Pull-rate limit behind a heat shield: inferring conductivity and emissivity

Premises

A cylindrical crystal of radius R extends from a flat growth front at z = 0, held at the melting temperature T_m, to z → ∞. Its temperature T is steady and depends on z alone. Advection is omitted, so the axial heat flux is q = −k dT/dz, with conductivity k = k_m T_m/T. The side has constant emissivity ε and loses σε(T⁴ − T_e⁴) per unit area, where σ is the Stefan–Boltzmann constant and T_e is the uniform effective temperature of the shield, 0 < T_e < T_m. Far from the front, T → T_e and q → 0. The solid has density ρ_s and latent heat L per unit mass. It grows at the pull rate v, and the melt delivers a flux q_l ≥ 0 to the front.

Statement

The crystal removes from the front a flux q_m given by

q_m² = (4σεk_m T_m/R)[(T_m⁴ − T_e⁴)/4 − T_e⁴ ln(T_m/T_e)].  (1)

The pull rate is greatest when q_l = 0:

v_max = q_m/(ρ_s L).  (2)

This limit and one temperature T₁, read at height z₁, determine k_m and ε separately. Put θ = T/T_m, θ₁ = T₁/T_m, a = T_e/T_m and

f(θ) = θ⁴ − a⁴ − 4a⁴ ln(θ/a),  J = ∫ dθ/(θ√f) from θ₁ to 1.

The data define a flux scale and a length scale,

Q = ρ_s L v_max/√f(1),  ℓ = z₁/J,  (3)

and the parameters are

k_m = Qℓ/T_m,  ε = QR/(σT_m⁴ℓ).  (4)

Data and inferred values

A model silicon crystal of diameter 200 mm grows inside a graphite cone shield. Its assumed parameters are T_m = 1700 K, ρ_s = 2300 kg/m³ and L = 1800 kJ/kg. The following readings are made for the exercise and carry independent standard uncertainties:

v_max = 0.067 ± 0.002 mm/s
z₁ = 50 ± 1 mm
T₁ = 1330 ± 10 K
T_e = 1000 ± 20 K

They give f(1) = 0.626 and, by quadrature, J = 0.470. Then q_m = 277 kW/m², Q = 351 kW/m² and ℓ = 106 mm. By (4), with the uncertainties derived below, the model crystal has

k_m = 21.9 ± 1.3 W/(m K),  ε = 0.70 ± 0.05.

Proof

The heat balance of a slice of cross-section πR² and perimeter 2πR is

dq/dz = −(2σε/R)(T⁴ − T_e⁴).

Multiply by 2q and use q = −(k_m T_m/T) dT/dz on the right:

d(q²)/dz = (4σεk_m T_m/R)(T³ − T_e⁴/T) dT/dz.

Integration from the far end, where q = 0 and T = T_e, gives

q² = (σεk_m T_m⁵/R) f(θ).  (5)

At θ = 1 this is (1). The balance at the front, ρ_s L v = q_m − q_l, gives (2) because q_l ≥ 0.

Since f(a) = 0 and df/dθ = 4(θ⁴ − a⁴)/θ, f is positive for θ > a. The positive root of (5) describes the crystal cooling towards T_e. It reads q = Q√f, with Q = √(σεk_m T_m⁵/R). Inserting it in dz = −k dT/q gives dz = −ℓ dθ/(θ√f), with ℓ = k_m T_m/Q = √(k_m R/(σεT_m³)). Hence z₁ = ℓJ, which completes (3).

The pull-rate limit thus fixes the product εk_m, and the temperature reading fixes the ratio k_m/ε. The combinations Qℓ = k_m T_m and Q/ℓ = σεT_m⁴/R give (4). For positive v_max and z₁ and for T_e < T₁ < T_m the solution is unique; it is admissible if ε ≤ 1, as here.

Compared in the plane of k_m and ε, with z₁ = 50 mm and T_e = 1000 K held fixed, the pull-rate limit allows a falling hyperbola and the temperature reading a rising straight line. For the values as read they cross once, at k_m = 21.9 W/(m K) and ε = 0.70. Raising v_max by its uncertainty of 0.002 mm/s moves the crossing to larger k_m and larger ε, whereas raising T₁ by its uncertainty of 10 K moves it to larger k_m and smaller ε.

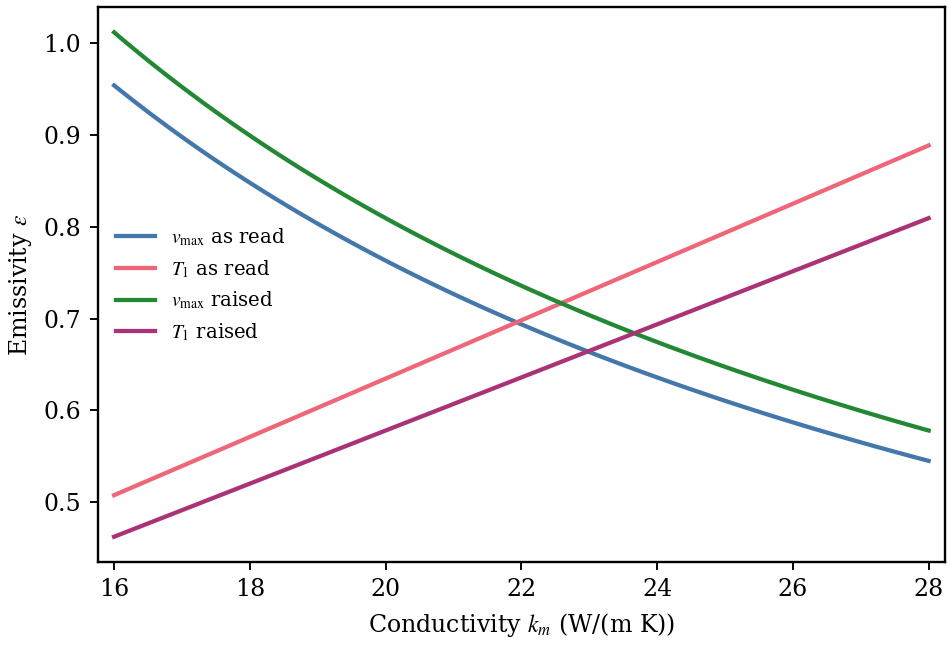

Propagation of errors

Work to first order, with R, T_m, ρ_s and L fixed. Since ∂f/∂a = −16a³ ln(θ/a), differentiating (3) gives

δ ln Q = δv_max/v_max + A δT_e/T_m,
δ ln ℓ = δz₁/z₁ + B δT₁/T_m − C δT_e/T_m,

where

A = 8a³ ln(1/a)/f(1) = 1.38,
B = 1/(Jθ₁√f(θ₁)) = 7.90,
C = (8a³/J) ∫ ln(θ/a) dθ/(θ f^(3/2)) from θ₁ to 1 = 2.54.

By (4), δ ln k_m = δ ln Q + δ ln ℓ and δ ln ε = δ ln Q − δ ln ℓ. Raising each reading by its uncertainty produces these relative changes:

Reading | Change of k_m (%) | Change of ε (%)
v_max | 3.0 | 3.0
z₁ | 2.0 | -2.0
T₁ | 4.6 | -4.6
T_e | -1.4 | 4.6

Adding each column in quadrature gives 6.0 % for k_m and 7.5 % for ε. The reading T₁ contributes most to the uncertainty of k_m. The shield temperature affects ε more than k_m, because the positive coefficients A and C add for ε and subtract for k_m. The sum of the row products, divided by the two totals, is the correlation coefficient of k_m and ε, −0.51.

Consequence for another shield temperature

Because ∂f/∂a < 0 at θ = 1, a warmer shield lowers the limit. At a prescribed shield temperature of 1200 K, f(1) becomes 0.406, and v_max = Q√f(1)/(ρ_s L) = 0.054 mm/s. This prediction depends on the data through Q alone. Its relative uncertainty is therefore that of Q, 3.4 %, and errors in z₁ and T₁ do not enter it.